# Margin comments on the $s_{1/2}$ levels of the Dirac square well

**The lines annotated.** A particle of mass $m$ obeys the one-particle Dirac equation in the potential $V=-V_0$ for $r<R$ and $V=0$ for $r>R$, with $V_0>0$. The energy $W$ includes the rest energy $\mu=mc^2$. With

$$k=\frac{\sqrt{(W+V_0)^2-\mu^2}}{\hbar c},\qquad \lambda=\frac{\sqrt{\mu^2-W^2}}{\hbar c},$$

the bound $s_{1/2}$ levels with $-\mu<W<\mu$ satisfy

$$\frac{1-kR\cot kR}{W+V_0+\mu}=\frac{1+\lambda R}{W+\mu}.\tag{A}$$

A level appears at $W=\mu$ when

$$kR\cot kR=-\frac{V_0}{2\mu},\tag{B}$$

and the lowest level reaches $W=-\mu$ at

$$V_0=\mu+\sqrt{\mu^2+(\pi\hbar c/R)^2}.\tag{C}$$

## Comment 1. Where the radial equations come from

The potential enters as the time component of a four-vector, so the stationary equation is $(c\,\boldsymbol\alpha\cdot\mathbf p+\beta\mu+V)\psi=W\psi$. In the standard representation the upper pair $\varphi$ and the lower pair $\chi$ of components obey

$$c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=(W-V-\mu)\varphi,\qquad c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi=(W-V+\mu)\chi .$$

The label $\kappa$ is defined by $(\boldsymbol\sigma\cdot\mathbf L+\hbar)\varphi=-\kappa\hbar\varphi$. An upper pair with $l=0$ has $\mathbf L\varphi=0$, hence $\kappa=-1$ and $j=1/2$. The lower pair has the same $j$ and opposite orbital parity, so its angular part is $\boldsymbol\sigma\cdot\hat{\mathbf r}$ acting on a constant spinor. Let $\xi$ be that spinor and write

$$\varphi=g(r)\,\xi,\qquad \chi=-i f(r)\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\xi .$$

Two derivatives are needed. The first is $\boldsymbol\sigma\cdot\mathbf p\,g\xi=-i\hbar g'\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\xi$. For the second, the product rule for Pauli matrices gives

$$(\boldsymbol\sigma\cdot\nabla)(\boldsymbol\sigma\cdot\hat{\mathbf r}f)=\nabla\cdot(\hat{\mathbf r}f)+i\boldsymbol\sigma\cdot\nabla\times(\hat{\mathbf r}f)=f'+\frac{2f}{r},$$

because a radial field that depends on $r$ alone has no curl. Insertion yields

$$\hbar c\,g'=(W-V+\mu)f,\qquad \hbar c\Big(f'+\frac{2f}{r}\Big)=-(W-V-\mu)g .$$

With $G=rg$ and $F=rf$ these become

$$G'-\frac Gr=aF,\qquad F'+\frac Fr=-bG,\tag{1}$$

$$a=\frac{W-V+\mu}{\hbar c},\qquad b=\frac{W-V-\mu}{\hbar c}.$$

The norm is proportional to $\int_0^\infty(G^2+F^2)\,dr$.

## Comment 2. Why plain sines and exponentials suffice

In each region $a$ and $b$ are constants. Differentiate the first equation of (1) and add the same equation divided by $r$:

$$a\Big(F'+\frac Fr\Big)=G''-\frac{G'}r+\frac G{r^2}+\frac{G'}r-\frac G{r^2}=G'' .$$

The second equation turns the left side into $-abG$, so

$$G''=-ab\,G,\qquad ab=\frac{(W-V)^2-\mu^2}{(\hbar c)^2}.$$

The centrifugal terms have cancelled in $G$. Once $G$ is known, the first equation of (1) gives $F$, since $a>0$ in both regions for $W>-\mu$.

**Inside,** with $W+V_0>\mu$, the solutions are $\sin kr$ and $\cos kr$. The cosine gives $F\approx-1/(ar)$ at the origin, and $\int F^2dr$ diverges there. The sine remains:

$$G=A\sin kr,\qquad F=\frac{\hbar cA}{W+V_0+\mu}\Big(k\cos kr-\frac{\sin kr}{r}\Big).\tag{2}$$

**Outside,** $ab=-\lambda^2$, and a finite norm selects the decaying exponential:

$$G=Be^{-\lambda r},\qquad F=-\frac{\hbar cB}{W+\mu}\Big(\lambda+\frac1r\Big)e^{-\lambda r}.\tag{3}$$

## Comment 3. Joining at $r=R$, and the division by $G(R)$

Integrate (1) over a small interval around $R$. The potential has a finite jump, so the integrals of all terms without a derivative vanish with the interval. Both $G$ and $F$ are therefore continuous, and $G'$ jumps because $a$ does.

The outer $G$ has no zero. Continuity then gives $G(R)\ne0$, so division by it is allowed and $\sin kR\neq0$ on every level with $|W|<\mu$. The ratios $F(R)/G(R)$ from inside and outside are

$$\rho_i=-\frac{\hbar c}{R}\,\frac{1-kR\cot kR}{W+V_0+\mu},\qquad \rho_o=-\frac{\hbar c}{R}\,\frac{1+\lambda R}{W+\mu}.\tag{4}$$

Setting $\rho_i=\rho_o$ gives (A). Conversely, a root of (A) permits a choice of $B/A$ that makes both functions continuous, so each root is a level.

**The case of imaginary $k$.** If $-\mu<W+V_0<\mu$, put $k=iq$ with $q>0$. The regular solution is $G=A\sinh qr$, and the numerator in (A) becomes $1-qR\coth qR<0$. The right side of (A) is positive, so there is no level. If $W+V_0=\mu$, the regular solution is $G=Ar$ with $F=0$, while the outer $F(R)$ is nonzero; again there is no level. Every level has $W+V_0>\mu$ and real $k$.

## Comment 4. How the levels move with the depth

Take two solutions of (1) with energies $W_1,W_2$ in the same potential. Direct differentiation cancels the $1/r$ terms and leaves

$$(G_1F_2-F_1G_2)'=\frac{W_1-W_2}{\hbar c}\,(G_1G_2+F_1F_2).$$

Let $W_1=W$ and $W_2=W+\delta$, and let $\delta\to0$. The bracket on the left becomes $\delta\,G^2\,\partial_W(F/G)$. For the inner solution it vanishes at $r=0$, for the outer solution at infinity. Integration over the two regions gives

$$\frac{\partial\rho_i}{\partial W}=-\frac{N_i}{\hbar c\,G(R)^2},\qquad \frac{\partial\rho_o}{\partial W}=+\frac{N_o}{\hbar c\,G(R)^2},\tag{5}$$

where $N_i$ and $N_o$ are the integrals of $G^2+F^2$ over $r<R$ and $r>R$, each taken with the solution whose ratio is differentiated.

The inner ratio depends on $W$ and $V_0$ through their sum, so $\partial\rho_i/\partial V_0=\partial\rho_i/\partial W$. The outer ratio does not contain $V_0$. Differentiating $\rho_i=\rho_o$ along a level, with $G$ continuous at $R$, gives

$$\frac{dW}{dV_0}=-\frac{N_i}{N_i+N_o}.\tag{6}$$

Each level falls as the well deepens, at a rate equal to the probability of finding the particle inside.

## Comment 5. One level for each branch of the cotangent

Define $D=\rho_i-\rho_o$ and the branch $n$ by $(n-1)\pi<kR<n\pi$, $n=1,2,\dots$ At fixed $V_0$, $k$ grows with $W$, and by (5) $D$ decreases strictly with $W$ on a branch. A branch therefore holds at most one level.

At the lower end of the energies on a branch $D$ is positive:

- If $kR\to(n-1)\pi$ from above with $n\ge2$, then $\rho_i\to+\infty$.
- If $kR\to0$, then $\rho_i\to0$ while $\rho_o<0$.
- If $W\to-\mu$, then $\rho_o\to-\infty$, and $\rho_i$ does not tend to $-\infty$.

At the upper end there are two cases. If $kR$ reaches $n\pi$ at some $W\le\mu$, then $D\to-\infty$ and the level exists. If the branch is cut off by $W=\mu$ before that, the level exists precisely when $D(\mu)<0$.

On different branches at the same depth, larger $n$ means larger $k$ and larger $W$. The lowest level is the one with the smallest $n$ present.

## Comment 6. What "appears at $W=\mu$" means

At $W=\mu$ one has $\lambda=0$, and (A) reads

$$1-kR\cot kR=\frac{V_0+2\mu}{2\mu}=1+\frac{V_0}{2\mu},$$

which is (B), with $k=\sqrt{V_0(V_0+2\mu)}/\hbar c$.

Equation (B) has one root on each branch. Indeed $\rho_i(\mu,V_0)$ decreases strictly with $V_0$ by (5), and $\rho_o(\mu)$ is fixed. As $V_0$ grows through the branch, $D(\mu)$ runs from a positive value or $+\infty$ down to $-\infty$, and crosses zero once. Call this depth $V_n^+$. At the root $\cot kR<0$, so $(n-\tfrac12)\pi<kR<n\pi$.

Just above $V_n^+$ the level exists. As $V_0$ decreases to $V_n^+$, its energy rises by (6) and has a limit. A limit below $\mu$ would be a zero of $D$ at depth $V_n^+$, but there $D(\mu)=0$ and $D$ is strictly decreasing, so $D>0$ for smaller $W$. The limit is $\mu$.

At $W=\mu$ itself there is no bound state. The outer equation is $G''=0$, so $G=\beta_0+\beta_1r$, and a finite norm requires both constants to vanish. The condition (B) belongs to the constant outer $G$, which is the limit of (3) for $\lambda\to0$.

## Comment 7. Reaching $W=-\mu$

Setting $W=-\mu$ in (A) makes the right side infinite, so the endpoint needs its own solution. Outside, $a=0$ and (1) becomes

$$G'-\frac Gr=0,\qquad F'+\frac Fr=\frac{2\mu}{\hbar c}G .$$

The first gives $G=\beta r$, and a finite norm forces $\beta=0$. The second then gives $F=C/r$, with $\int_R^\infty F^2dr=C^2/R$. Unlike the state at $W=\mu$, this one is normalisable.

Continuity requires the inner $G$ to vanish at $R$. For $V_0\le2\mu$ the inner $G$ is $\sinh qr$ or $r$, which has no zero at $R$. For $V_0>2\mu$ it is $\sin kr$, so $kR=n\pi$ and

$$(V_0-\mu)^2=\mu^2+\Big(\frac{n\pi\hbar c}{R}\Big)^2 .$$

The root with $V_0>0$ is

$$V_n^-=\mu+\sqrt{\mu^2+(n\pi\hbar c/R)^2}.\tag{7}$$

**The level of branch $n$ does arrive there.** At depth $V_n^-$ the energy $W=\mu$ has $kR>n\pi$, whereas at depth $V_n^+$ it has $kR<n\pi$; hence $V_n^-> V_n^+$. For $V_n^+<V_0<V_n^-$ the level exists by Comment 5, and $kR<n\pi$ means $W+V_0<V_n^--\mu$. Thus

$$-\mu<W<-\mu+(V_n^--V_0),$$

and $W\to-\mu$ as $V_0\to V_n^-$ from below. The value $V_n^-$ increases with $n$, so the first arrival is that of $n=1$, and (7) becomes (C).

**The slope on arrival.** Put $A=1$ in (2). At $W=-\mu$ and $kR=n\pi$, define $s=\hbar ck/V_0$, so that $s^2=(V_0-2\mu)/V_0$ and $F(R)^2=s^2$. Integration by parts of $\sin^2 kr/r^2$ cancels the cross term in $F^2$, and

$$N_i=\frac R2+\frac{(\hbar c)^2}{V_0^2}\int_0^R\Big(k\cos kr-\frac{\sin kr}r\Big)^2dr=\frac R2(1+s^2),\qquad N_o=Rs^2 .$$

The outer integrals of (3) converge to this $N_o$. With $F(R)$ held finite, $G(R)$ is of order $W+\mu$ and $\lambda$ of order $\sqrt{W+\mu}$, so $\int_R^\infty G^2dr=G(R)^2/2\lambda\to0$. The outer $F^2$ is bounded by $F(R)^2R^2/r^2$, because $(1+\lambda r)e^{-\lambda r}$ decreases with $r$, and tends to that bound. From (6),

$$\frac{dW}{dV_0}\Big|_{V_n^-}=-\frac{1+s^2}{1+3s^2}=-\frac{V_n^--\mu}{2V_n^--3\mu}.\tag{8}$$

The slope is nonzero: the level meets $-\mu$ at an angle.

The well depth $V_0$, in units of $\mu$, is varied along the horizontal axis, and the curve shows the energy $W/\mu$ of the $n=1$ level from (A) at the fixed radius $R=\hbar/mc$. The level leaves $W=\mu$ with a nearly flat start, then falls more steeply through $W=0$. It approaches $-\mu$ with a finite slope as the depth nears $V_1^-$ = 4.30 $\mu$.

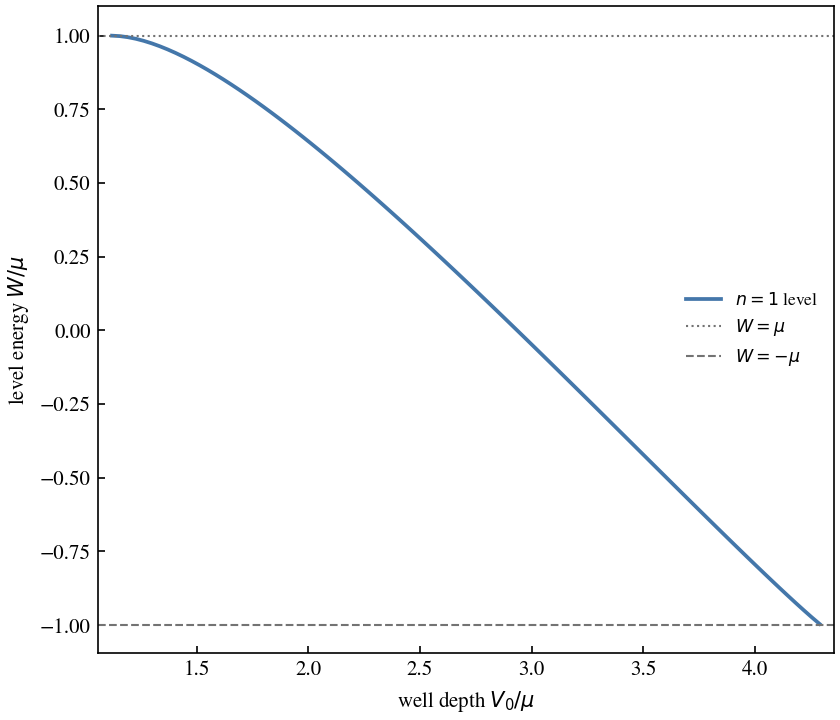

## Comment 8. The non-relativistic limit, with its first correction

Let $B=\mu-W$ be the binding energy, and hold $V_0$, $R$ and $m$ fixed while $c\to\infty$. Use the dimensionless quantities

$$u=\frac B{V_0},\qquad \eta=\frac{V_0}{2\mu},\qquad z=\frac{\sqrt{2mV_0}\,R}{\hbar}.$$

Then, without approximation,

$$kR=z\sqrt{(1-u)(1+\eta(1-u))},\qquad \lambda R=z\sqrt{u(1-\eta u)},$$

and (A), multiplied by $W+V_0+\mu$ and rearranged, is

$$f(u,\eta)=kR\cot kR+\lambda R+\frac{\eta\,(1+\lambda R)}{1-\eta u}=0.\tag{9}$$

At $\eta=0$, with $x=z\sqrt{1-u}$ and $y=z\sqrt u$, this is the Schrödinger condition

$$x\cot x=-y,\qquad x^2+y^2=z^2 .\tag{10}$$

For the first correction, (10) gives $x^2/\sin^2x=x^2+x^2\cot^2x=z^2$, hence $x\,\dfrac{d}{dx}(x\cot x)=-y-z^2$. The two partial derivatives at $\eta=0$ are

$$\frac{\partial f}{\partial\eta}=-\frac{(1-u)(y+z^2)}2-\frac{uy}2+1+y=\frac{2+y-x^2}2,$$

$$\frac{\partial f}{\partial u}=\frac{y+z^2}{2(1-u)}+\frac y{2u}=\frac{y(1+y)}{2u(1-u)},$$

where $(1-u)z^2=x^2$ and $uz^2=y^2$ were used. The second is positive, so the implicit function theorem applies, and to first order in $1/c^2$

$$\delta B=\frac{B\,(V_0-B)}{2mc^2}\;\frac{x^2-2-y}{y(1+y)}.\tag{11}$$

On the right $B$, $x$ and $y$ are the Schrödinger values. Binding is strengthened if $x^2>2+y$ and weakened if $x^2<2+y$.

**The critical depths.** At $V_n^+$ the inequality $kR<n\pi$ gives $2\mu V_n^+<(n\pi\hbar c/R)^2$, so $V_n^+$ stays bounded as $c\to\infty$ and the right side of (B) tends to zero. Then $kR\to(n-\tfrac12)\pi$ and

$$V_n^+\to\frac{(n-\frac12)^2\pi^2\hbar^2}{2mR^2}.\tag{12}$$

For the other depth, (7) is equivalent to $V_n^-(V_n^--2\mu)=(n\pi\hbar c/R)^2$, so

$$V_n^--2mc^2=\frac{(n\pi\hbar c/R)^2}{V_n^-}\to\frac{n^2\pi^2\hbar^2}{2mR^2}.\tag{13}$$

The depth $V_n^-$ itself grows without bound, and the arrival at $-\mu$ disappears from the limiting theory. Its excess over $2mc^2$ tends to the $n$th $s$-wave energy of a sphere with impenetrable walls, for which $\sin kR=0$ and the energy is $\hbar^2k^2/2m$.

## Comment 9. An electron in a well of 1 nm radius and 1 eV depth

Here $z$ = 5.12 and $\eta$ = 9.78 × 10⁻⁷. The roots of (B) for the first three branches are

| $n$ | $V_n^+$ in eV |
|---|---|
| 1 | 0.0940 |
| 2 | 0.846 |
| 3 | 2.35 |

The depth of 1 eV lies between $V_2^+$ and $V_3^+$ and below $V_1^-$, so the well holds two $s_{1/2}$ levels. Equations (10) and (11) give

| $n$ | $x$ | $y$ | $B$ in eV | $\delta B$ in eV |
|---|---|---|---|---|
| 1 | 2.61 | 4.41 | 0.741 | 3.07 × 10⁻⁹ |
| 2 | 4.96 | 1.27 | 0.0615 | 4.18 × 10⁻⁷ |

Both levels satisfy $x^2>2+y$, so the first relativistic correction binds both more strongly.

To bring the lowest level to $W=-mc^2$ at the same radius, (C) requires a depth of 1.02 MeV, which exceeds $2mc^2$ by 0.376 eV.